# Germane depletion in a stirred plasma reactor: solution key

## Problem (25 marks)

Amorphous germanium is deposited from dilute germane in a hydrogen discharge. The reactor is a model system with these data:

- gas volume $V$ = 4000 cm³, filled by the discharge; pressure $p$ = 100 Pa
- gas temperature $T$ = 500 K, with a standard error of 5 percent
- germane feed $F$ = 6 × 10¹⁷ molecules per second, the same in all runs, with a standard error of 2 percent
- volume-averaged electron density $n_e$ = 10¹⁰ cm⁻³, with a standard error of 10 percent
- film volume per germanium atom $w$ = 0.025 nm³, an assumed value

Hydrogen is added to vary the total feed $Q$ (germane plus hydrogen, in molecules per second). The growth rate $G$ is film thickness per unit time. The readings below were made for this exercise and rounded as data are.

| Run | $Q$ (s⁻¹) | $G$ (nm/s) |
|---|---|---|
| 1 | 2 × 10¹⁹ | 0.0469 |
| 2 | 4 × 10¹⁹ | 0.0378 |
| 3 | 8 × 10¹⁹ | 0.0280 |
| 4 | 1.6 × 10²⁰ | 0.0181 |

Each $G$ has an independent relative standard error $s$ = 1 percent. The errors of $Q$, $p$ and $V$ are set to zero. In run 3 the germane outflow with the discharge on, divided by the outflow with it off, reads 0.54 ± 0.01; this reading was also made for the exercise.

Find the dissociation coefficient $k$ and the total area $A$ on which film grows, with their errors. Test the result against the outflow reading.

**Premises.** The gas is perfectly stirred and ideal, and each run is in a steady state. Electron impact is the one loss of germane besides pumping. Every germanium atom set free ends in the film, none returns to the gas, and the film grows equally fast over all of $A$. The quantities $k$, $n_e$, $T$ and $p$ are the same in all runs. The total molecular outflow is set equal to $Q$.

## (a) Depletion and growth rate (5 marks)

The reactor holds $N = pV/(k_BT)$ molecules, which gives $N$ = 5.79 × 10¹⁹. Stirring gives each molecule the same chance of being pumped away, so the pumping rate per molecule is $1/t$, with residence time
$$t=\frac{N}{Q}.$$

Let $n$ be the germane number density and $K=k n_e$ the dissociation rate per germane molecule. In the steady state, feed equals outflow plus dissociation:
$$F=\frac{nV}{t}+K n V \quad\Rightarrow\quad nV=\frac{F t}{1+Kt}.$$

The depleted fraction $D$ is the dissociation rate divided by the feed:
$$D=\frac{K nV}{F}=\frac{Kt}{1+Kt}.$$

The same result follows from one molecule's fate. It survives both losses up to age $\theta$ with probability $e^{-(K+1/t)\theta}$, so the probability that it is dissociated before it is pumped away is
$$D=\int_0^\infty K e^{-(K+1/t)\theta}\,d\theta=\frac{Kt}{1+Kt}.$$

Germanium atoms reach the film at the rate $FD$ and each adds the volume $w$. Spread over $A$, this gives
$$G=\frac{F w}{A}\,\frac{Kt}{1+Kt}.$$

At fixed $F$ the growth rate tends to $G_\infty=Fw/A$ as $Kt\to\infty$. This is the flow limit: every germane molecule fed in ends as film.

The premise on the outflow can be bounded. The net reaction GeH₄ → Ge(film) + 2 H₂ adds one gas molecule per germane consumed, so the outflow exceeds $Q$ by the fraction $DF/Q$, which is below $F/Q$. The largest $F/Q$, in run 1, is 3 percent. The model leaves this change out.

## (b) A straight line for the data (4 marks)

Take the reciprocal of $G$ and insert $t=N/Q$:
$$\frac1G=a+bQ,\qquad a=\frac{A}{Fw},\qquad b=\frac{A}{Fw}\,\frac{1}{KN}.$$

The two unknowns now separate:
$$A=aFw,\qquad K=\frac{a}{bN}=\frac{a\,k_BT}{b\,pV},\qquad k=\frac{K}{n_e}.$$

The intercept $a=1/G_\infty$ is an extrapolation, since $Q$ cannot fall below $F$. The rate $K$ depends on the ratio $a/b$, from which $F$, $w$ and $A$ have cancelled.

## (c) Fit (5 marks)

A relative error $s$ in $G_i$ gives $1/G_i$ the standard error $s/G_i$ to first order. The weighted sum of squares is therefore
$$S(a,b)=\frac1{s^2}\sum_i\bigl[1-G_i(a+bQ_i)\bigr]^2 .$$

Define the sums
$$S_{0}=\sum G_i^2,\quad S_{1}=\sum G_i^2Q_i,\quad S_{2}=\sum G_i^2Q_i^2,\quad P_0=\sum G_i,\quad P_1=\sum G_iQ_i .$$

Setting $\partial S/\partial a$ and $\partial S/\partial b$ to zero gives
$$aS_0+bS_1=P_0,\qquad aS_1+bS_2=P_1 .$$

With $\Delta=S_0S_2-S_1^2$ the solution is
$$a=\frac{P_0S_2-P_1S_1}{\Delta},\qquad b=\frac{P_1S_0-P_0S_1}{\Delta}.$$

The data yield $a$ = 16.58 s/nm and $b$ = 2.414 × 10⁻¹⁹ s²/nm. Hence:

- flow-limited growth rate $G_\infty=1/a$ = 0.0603 nm/s
- dissociation rate $K$ = 1.19 s⁻¹
- dissociation coefficient $k$ = 1.19 × 10⁻¹⁰ cm³/s
- deposition area $A$ = 0.249 m²

The fitted line gives these values for each run. The residual is $1-G_i(a+bQ_i)$.

| Run | $t$ (s) | $D$ | Fitted $G$ (nm/s) | Residual (percent) |
|---|---|---|---|---|
| 1 | 2.90 | 0.774 | 0.0467 | −0.403 |
| 2 | 1.45 | 0.632 | 0.0381 | 0.829 |
| 3 | 0.724 | 0.462 | 0.0279 | −0.497 |
| 4 | 0.362 | 0.300 | 0.0181 | 0.0820 |

The minimum of $S$ is 1.10. Four readings less two fitted parameters leave two degrees of freedom, and the minimum lies below that number. The scatter is thus compatible with the stated $s$.

The measured growth rates are compared with the fitted $G$ and its flow limit $G_\infty$ as the residence time $t$ varies, with $F$ = 6 × 10¹⁷ s⁻¹, $p$ = 100 Pa and $T$ = 500 K held fixed. The readings follow the bend of the curve from its steep part towards the limit. Even at the longest measured $t$, in run 1, the fitted rate is only 77.4 percent of $G_\infty$, so the limit itself is reached by extrapolation.

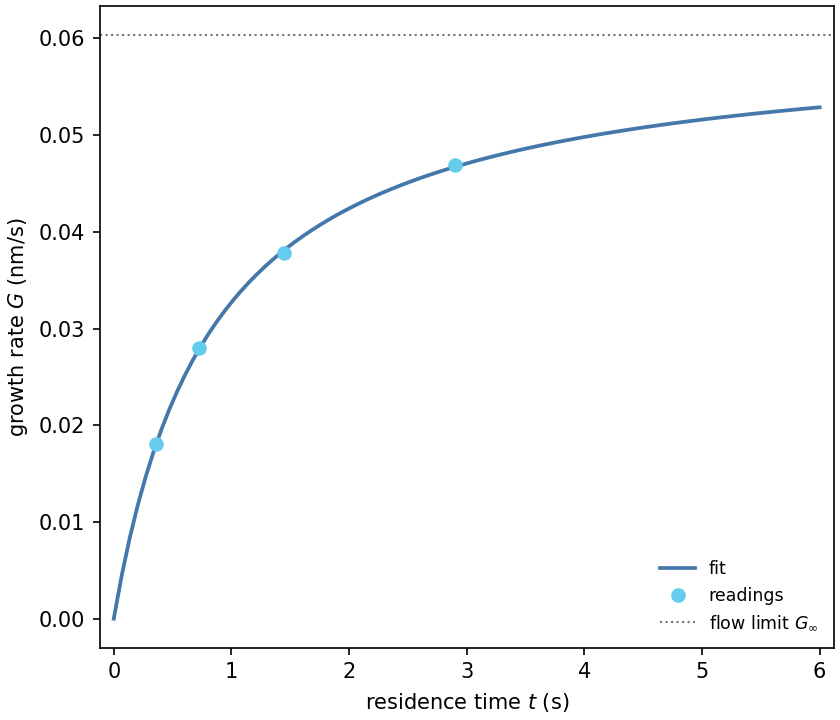

## (d) How the errors carry through (6 marks)

**Scatter of the growth rates.** Let the true rates obey the line, and let reading $i$ be too large by the small fraction $\varepsilon_i$. The fitted parameters shift by $\delta a$ and $\delta b$. To first order each bracket in $S$ becomes
$$-\varepsilon_i-G_i(\delta a+Q_i\,\delta b).$$

Minimising the sum of its squares gives
$$\begin{pmatrix}S_0&S_1\\S_1&S_2\end{pmatrix}\begin{pmatrix}\delta a\\\delta b\end{pmatrix}=-\sum_i\varepsilon_i\begin{pmatrix}G_i\\G_iQ_i\end{pmatrix}.$$

The $\varepsilon_i$ are independent with variance $s^2$, so the vector on the right has as its covariance $s^2$ times the matrix on the left. Multiplying by the inverse matrix from both sides leaves
$$\operatorname{var}a=\frac{s^2S_2}{\Delta},\qquad \operatorname{var}b=\frac{s^2S_0}{\Delta},\qquad \operatorname{cov}(a,b)=-\frac{s^2S_1}{\Delta}.$$

The sums are evaluated with the measured rates, which alters these expressions at the next order in the errors. The relative errors are 1.38 percent for $a$ and 1.60 percent for $b$, with correlation coefficient −0.772.

For the ratio, $\delta\ln(a/b)=\delta a/a-\delta b/b$. Its variance is
$$\sigma_{a/b}^2=\frac{s^2}{\Delta}\left(\frac{S_2}{a^2}+\frac{S_0}{b^2}+\frac{2S_1}{ab}\right).$$

The last term is positive because $a$ and $b$ are anticorrelated: a line tilted up has its intercept pushed down, and both shifts move $a/b$ the same way. The result is $\sigma_{a/b}$ = 2.80 percent. Leaving out the covariance would give 2.11 percent, which is too small.

**Errors shared by all runs.** From $K=a k_BT/(b\,pV)$, a relative error in $T$ passes to $K$ with factor $+1$. From $k=K/n_e$, a relative error in $n_e$ passes to $k$ with factor $-1$. From $A=aFw$, a relative error in $F$ passes to $A$ with factor $+1$. With these errors independent of each other and of the scatter,
$$\sigma_K^2=\sigma_{a/b}^2+\sigma_T^2,\qquad \sigma_k^2=\sigma_K^2+\sigma_{n_e}^2,\qquad \sigma_A^2=\sigma_a^2+\sigma_F^2,$$
where every $\sigma$ is a relative error.

| Quantity | Value | Relative error (percent) |
|---|---|---|
| $K$ (s⁻¹) | 1.19 | 5.73 |
| $k$ (cm³/s) | 1.19 × 10⁻¹⁰ | 11.5 |
| $A$ (m²) | 0.249 | 2.43 |

For $K$ the gas temperature contributes more than the growth data. For $k$ the electron density contributes more than all other sources together. The error of $A$ holds for the assumed $w$, and $A$ is proportional to that value.

**A wrong thickness scale.** If every $G_i$ is too large by the same factor $1+\varepsilon$, the minimum of $S$ moves to $a/(1+\varepsilon)$ and $b/(1+\varepsilon)$. The ratio $a/b$, and with it $K$ and $k$, stays as it was. The area comes out too small by the factor $1/(1+\varepsilon)$.

## (e) Test against the outflow (3 marks)

With the discharge off the germane outflow is $F$; with it on, the outflow is $nV/t=F(1-D)$. The predicted ratio in run 3 is
$$r=1-D=\frac{1}{1+Kt}=\frac{bQ_3}{a+bQ_3}.$$

Since $Kt=a/(bQ_3)$, the gas temperature drops out. Differentiation gives
$$\delta r=-r(1-r)\,\delta\ln(a/b),$$
so the standard error of the prediction is $r(1-r)\sigma_{a/b}$. The prediction is $r$ = 0.538 ± 0.0070, against the reading 0.54 ± 0.01. The difference is smaller than the two errors combined in quadrature, so the test is passed.

This test concerns $a/b$ and not $A$. If the same fraction $f$ of the freed germanium reached the film in all runs, $a$ and $b$ would both grow by $1/f$. The ratio $r$ would not change, and $aFw$ would then equal $A/f$.

## (f) What each run says about $k$ (2 marks)

At fixed $F$ and $t$,
$$\frac{\partial\ln G}{\partial\ln K}=\frac{1}{1+Kt}=1-D .$$

A rise of 1 percent in $n_e$ therefore raises $G$ by 0.226 percent in run 1 and by 0.700 percent in run 4. At fixed $K$ and $t$, a rise of 1 percent in $F$ raises $G$ by 1 percent in either run.

Read backwards, with $G_\infty$ held fixed, a relative error in $G$ appears in $K$ multiplied by $1/(1-D)$. This factor is 4.43 in run 1 and 1.43 in run 4. It grows without bound as $D\to1$: in the flow limit the growth rate fixes $Fw/A$ and carries no information on $k$.